**Conventions.** Units are $\hbar=c=1$, $m$ is the electron mass, and $\alpha$ is the fine-structure constant. The nucleus is a point charge $Z$ with $Z\alpha<1$, and $\psi_i$ are orthonormal bound solutions of $h_D\psi_i=\varepsilon_i\psi_i$ with the Dirac–Coulomb Hamiltonian $h_D$. The operator $\Sigma(E)$ is the renormalised one-loop self-energy, normalised so that radiative levels solve $[h_D+\Sigma(E)]\psi=E\psi$. Vacuum polarisation is not part of $\Sigma$ here. The target is

$$Q_{ik}=\tfrac12\langle\psi_i|\Sigma(\varepsilon_i)+\Sigma(\varepsilon_k)|\psi_k\rangle ,$$

and the model operator is

$$h=\sum_\kappa A_\kappa e^{-mr}P_\kappa+\sum_{ik}|\phi_i\rangle B_{ik}\langle\phi_k| .$$

"Exact" below means equal to $Q$, the one-loop matrix to all orders in $Z\alpha$.

### Comment 1. Why one block at a time

A bound state with Dirac quantum number $\kappa$ and magnetic number $\mu$ is written

$$\psi=\frac1r\begin{pmatrix}G(r)\,\chi_{\kappa\mu}\\ iF(r)\,\chi_{-\kappa\mu}\end{pmatrix},\qquad \int_0^\infty(G^2+F^2)\,dr=1 ,$$

and $P_\kappa$ projects on this angular structure. The nuclear field is spherically symmetric and even under parity, so $\Sigma(E)$ commutes with rotations and parity. Total angular momentum $j$ and parity together fix $\kappa$. Hence $\Sigma$ joins only states of equal $\kappa$ and equal $\mu$, and its elements do not depend on $\mu$.

The functions $\phi_i$ are given the angular structure of $\psi_i$, with radial parts independent of $\mu$. Then $B$ splits into the same blocks. From here on $\kappa$ and $\mu$ are fixed, and $i,k$ number the $n_s$ fitted states of one block. Their energies are distinct, because at fixed $\kappa$ the Dirac–Coulomb energy increases with the radial quantum number.

### Comment 2. Where the half-sum comes from

The self-energy depends on $E$, so it is not obvious at which energy an off-diagonal element belongs. A symmetric effective Hamiltonian, built from contour integrals of the Green function around its poles, gives the half-sum.

Give the photon a small mass, continue $\Sigma(E)$ from the upper half-plane into a small disc around each $\varepsilon_i$, and choose the discs free of branch points. The photon mass goes to zero at the end, and the limits of $\Sigma_{ik}(\varepsilon_i)$ and $\Sigma_{ik}(\varepsilon_k)$ are taken to exist. Put a counting parameter $\eta$ in front of $\Sigma$. On the fitted states, the Green function $(E-h_D-\eta\Sigma)^{-1}$ has to first order the elements

$$g_{ik}(E)=\frac{\delta_{ik}}{E-\varepsilon_i}+\eta\,\frac{\Sigma_{ik}(E)}{(E-\varepsilon_i)(E-\varepsilon_k)} .$$

Let $\Gamma$ be the set of circles around the levels, and define

$$\mathcal P=\oint_\Gamma\frac{dE}{2\pi i}\,g(E),\qquad \mathcal K=\oint_\Gamma\frac{dE}{2\pi i}\,E\,g(E).$$

For small $\eta$ each circle holds one simple pole $E_a$ of the full Green function, with residue $u_av_a^{T}$. At $\eta=0$ both $u_a$ and $v_a$ are unit vectors along the axes, so for small $\eta$ they remain linearly independent. Choose $w_a$ with $v_b^{T}w_a=\delta_{ab}$. Then $\mathcal Pw_a=u_a$ and $\mathcal Kw_a=E_au_a$, so $\mathcal Kw_a=E_a\mathcal Pw_a$. The matrix

$$H=\mathcal P^{-1/2}\mathcal K\mathcal P^{-1/2}$$

therefore has the eigenvector $\mathcal P^{1/2}w_a$ with eigenvalue $E_a$. It is an effective Hamiltonian for the block.

Write $\mathcal P=1+\eta\mathcal P_1$ and $\mathcal K=\mathcal K_0+\eta\mathcal K_1$ with $(\mathcal K_0)_{ik}=\varepsilon_i\delta_{ik}$. For $i\ne k$ the residues give

$$(\mathcal P_1)_{ik}=\frac{\Sigma_{ik}(\varepsilon_i)-\Sigma_{ik}(\varepsilon_k)}{\varepsilon_i-\varepsilon_k},\qquad
(\mathcal K_1)_{ik}=\frac{\varepsilon_i\Sigma_{ik}(\varepsilon_i)-\varepsilon_k\Sigma_{ik}(\varepsilon_k)}{\varepsilon_i-\varepsilon_k}.$$

Since $\mathcal P^{-1/2}=1-\tfrac12\eta\mathcal P_1$ to first order,

$$(H_1)_{ik}=(\mathcal K_1)_{ik}-\tfrac12(\varepsilon_i+\varepsilon_k)(\mathcal P_1)_{ik}
=\tfrac12\left[\Sigma_{ik}(\varepsilon_i)+\Sigma_{ik}(\varepsilon_k)\right].$$

In the last step the coefficient of $\Sigma_{ik}(\varepsilon_i)$ is $[\varepsilon_i-\frac12(\varepsilon_i+\varepsilon_k)]/(\varepsilon_i-\varepsilon_k)=\frac12$, and that of $\Sigma_{ik}(\varepsilon_k)$ is likewise $\frac12$.

For $i=k$ the pole is double. Then $(\mathcal P_1)_{ii}=\Sigma_{ii}'(\varepsilon_i)$ and $(\mathcal K_1)_{ii}=\Sigma_{ii}(\varepsilon_i)+\varepsilon_i\Sigma_{ii}'(\varepsilon_i)$. The derivative cancels, and $(H_1)_{ii}=\Sigma_{ii}(\varepsilon_i)$. Setting $\eta=1$ gives the half-sum in every case.

### Comment 3. Why $Q$ is Hermitian

An excited level can emit a photon, so $\Sigma(\varepsilon_i)$ has an anti-Hermitian part, which carries the width. The model operator describes level shifts, so $\Sigma(\varepsilon)$ in $Q$ denotes the Hermitian part. Then

$$Q_{ki}^*=\tfrac12\langle\psi_k|\Sigma(\varepsilon_k)+\Sigma(\varepsilon_i)|\psi_i\rangle^*=\tfrac12\langle\psi_i|\Sigma(\varepsilon_k)+\Sigma(\varepsilon_i)|\psi_k\rangle=Q_{ik}.$$

The symmetric use of both energies is needed here: $\langle\psi_i|\Sigma(\varepsilon_k)|\psi_k\rangle$ by itself turns under this operation into an element at the other energy.

### Comment 4. What fixes $A_\kappa$

With $L_{ik}=\langle\psi_i|e^{-mr}|\psi_k\rangle$, the semilocal part has the matrix $A_\kappa L$ on the block. Let state 1 be the lowest fitted state. Requiring the semilocal part alone to give its shift means

$$A_\kappa=\frac{Q_{11}}{L_{11}} .$$

The division is allowed because $e^{-mr}>0$ makes $L_{11}>0$. What remains for the separable part is

$$M=Q-A_\kappa L,\qquad M_{11}=0 .$$

$M$ is Hermitian, as $Q$ and $L$ are and $A_\kappa$ is real. The proof in Comment 5 holds for any real $A_\kappa$, so on the span of the fitted states this choice merely divides the work between the two parts.

### Comment 5. Where the daggers go

Define $D_{ik}=\langle\phi_i|\psi_k\rangle$, with the auxiliary function on the left. Then $\langle\psi_i|\phi_j\rangle=D_{ji}^*=(D^\dagger)_{ij}$. The separable part has the elements

$$\sum_{jl}\langle\psi_i|\phi_j\rangle B_{jl}\langle\phi_l|\psi_k\rangle=(D^\dagger BD)_{ik}.$$

The requirement is $D^\dagger BD=M$. If $D$ is invertible, multiplication by $(D^\dagger)^{-1}$ from the left and by $D^{-1}$ from the right gives the unique solution

$$\boxed{B=(D^\dagger)^{-1}MD^{-1}}$$

Consequently

$$\langle\psi_i|h|\psi_k\rangle=A_\kappa L_{ik}+M_{ik}=Q_{ik}.$$

Also $B^\dagger=(D^\dagger)^{-1}M^\dagger D^{-1}=B$, so $h$ is Hermitian.

### Comment 6. When $D$ can be inverted

Take $\phi_i=w(r)\psi_i$ with a bounded real weight $w(r)>0$. For any non-zero coefficients $a_i$,

$$\sum_{ik}a_i^*D_{ik}a_k=\int w(r)\Big|\sum_k a_k\psi_k\Big|^2d^3r>0,$$

because orthonormal functions are linearly independent. Thus $D$ is positive definite and has an inverse. A decreasing weight keeps $\phi_i$ closer to the nucleus than $\psi_i$ without losing this property.

### Comment 7. What happens to an orbital that was not fitted

Let $\chi$ be a normalised orbital of the same block in a many-electron ion. Put $b_i=\langle\phi_i|\chi\rangle$, $a=D^{-1}b$, and split

$$\chi=\psi_a+\delta,\qquad \psi_a=\sum_k a_k\psi_k .$$

Then $\langle\phi_i|\delta\rangle=b_i-(Da)_i=0$, so the separable part gives zero on $\delta$. With Comment 5 for $\psi_a$,

$$\langle\chi|h|\chi\rangle=a^\dagger Qa+A_\kappa\left[2\,\mathrm{Re}\langle\psi_a|e^{-mr}|\delta\rangle+\langle\delta|e^{-mr}|\delta\rangle\right].$$

The fitted component carries the exact matrix, and the remainder $\delta$ enters through the semilocal part. If $\chi$ lies in the fitted span, then $\delta=0$ and the result is $a^\dagger Qa$ for every admissible choice of $\phi_i$. Outside the span, the choice of $\phi_i$ enters through $a$ and $\delta$.

### Comment 8. The radial functions in closed form

For a charge $Z$ the radial equations are

$$G'+\frac{\kappa}{r}G=\Big(\varepsilon+m+\frac{Z\alpha}{r}\Big)F,\qquad
F'-\frac{\kappa}{r}F=-\Big(\varepsilon-m+\frac{Z\alpha}{r}\Big)G .$$

With radial number $n_r$, set $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$, $N=\sqrt{n_r^2+2n_r\gamma+\kappa^2}$, $\varepsilon=m(n_r+\gamma)/N$ and $\rho=2Z\alpha mr/N$. Let $u_0={}_1F_1(-n_r;2\gamma+1;\rho)$ and $u_1={}_1F_1(1-n_r;2\gamma+1;\rho)$. The solutions are

$$G=C\sqrt{1+\varepsilon/m}\;\rho^\gamma e^{-\rho/2}\left[(N-\kappa)u_0-n_ru_1\right],$$
$$F=-C\sqrt{1-\varepsilon/m}\;\rho^\gamma e^{-\rho/2}\left[(N-\kappa)u_0+n_ru_1\right],$$

where $C$ normalises, and the terms with $u_1$ are absent for $n_r=0$. To verify them, insert them and remove the derivatives by

$$\rho u_0'=n_r(u_0-u_1),\qquad \rho u_1'=(2\gamma+n_r)(u_0-u_1)+\rho u_1 .$$

In both equations the coefficient of $u_1$ cancels identically. That of $u_0$ is proportional to $(N-\kappa)(N+\kappa)-n_r(n_r+2\gamma)$, which vanishes by the definition of $N$.

### Comment 9. The $2p_{3/2}$–$2p_{1/2}$ interval of B-like Fe$^{21+}$

**Model.** The nucleus has $Z=$ 26. The ion is described by single determinants $1s^22s^22p_j$ with the same core orbitals for both $j$. The expectation value of a sum of one-electron operators is then a sum over occupied orbitals, and the core part cancels in the interval. The valence orbital $\chi$ is the Dirac–Coulomb $2p_j$ function for an assumed effective charge $Z'=$ 23.5.

The fitted states are $2p_j$ and $3p_j$ for the full charge $Z$. The values are $\kappa=1$ for $j=1/2$, with $n_r=1,2$, and $\kappa=-2$ for $j=3/2$, with $n_r=0,1$. The auxiliary functions are $\phi_i=e^{-Z\alpha mr}\psi_i$. The matrix to be reproduced is written as

$$Q_{ik}=\frac{\alpha}{\pi}\frac{(Z\alpha)^4m}{(n_in_k)^{3/2}}\,s_{ik},$$

with phases such that $\langle2p_j|e^{-mr}|3p_j\rangle>0$. The numbers $s_{ik}$ are assumed model inputs:

| Block | $s_{22}$ | $s_{23}$ | $s_{33}$ |
|---|---|---|---|
| $p_{1/2}$ | −0.10 | −0.095 | −0.09 |
| $p_{3/2}$ | 0.14 | 0.145 | 0.15 |

**Evaluation.** Every overlap is a radial integral $\int_0^\infty(G_iG_k+F_iF_k)\,f(r)\,dr$, with $f=e^{-mr}$ for $L$ and $f=e^{-Z\alpha mr}$ for $D$ and $b$. Then $A_\kappa=Q_{11}/L_{11}$, $M=Q-A_\kappa L$ and $B=(D^\dagger)^{-1}MD^{-1}$ follow in turn. The shift of the valence orbital is

$$\langle\chi|h|\chi\rangle=A_\kappa\langle\chi|e^{-mr}|\chi\rangle+b^\dagger Bb .$$

| Quantity | $2p_{1/2}$ | $2p_{3/2}$ |
|---|---|---|
| $A_\kappa$ (eV) | −132 | 252 |
| Semilocal term (meV) | −12.3 | 17.5 |
| Separable term (meV) | −0.912 | 0.432 |
| Shift of $\chi$ (meV) | −13.2 | 17.9 |
| Shift of the H-like state (meV) | −19.2 | 26.9 |

The self-energy contribution to the interval is the difference of the two valence shifts:

$$\Delta E=\langle\chi_{3/2}|h|\chi_{3/2}\rangle-\langle\chi_{1/2}|h|\chi_{1/2}\rangle .$$

In this model it equals **31.1 meV**. The H-like states with the same inputs give 46.1 meV, so screening multiplies the contribution by 0.673. The positive sign means that the self-energy widens the interval.

The split $\chi=\psi_a+\delta$ of Comment 7 is plotted here for the upper radial function of the $2p_{3/2}$ valence orbital, with $Z=$ 26 and $Z'=$ 23.5. Near the nucleus, where $e^{-mr}$ acts, the fitted component $\psi_a$ follows $\chi$ closely. The remainder $\delta$ is largest in the outer tail, where $\psi_a$ extends further than $\chi$.

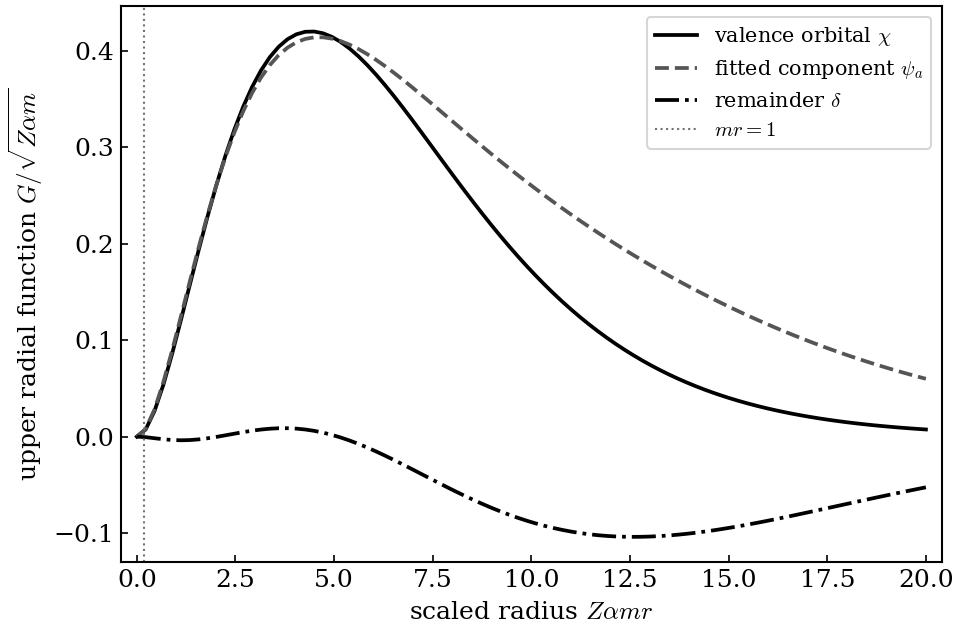

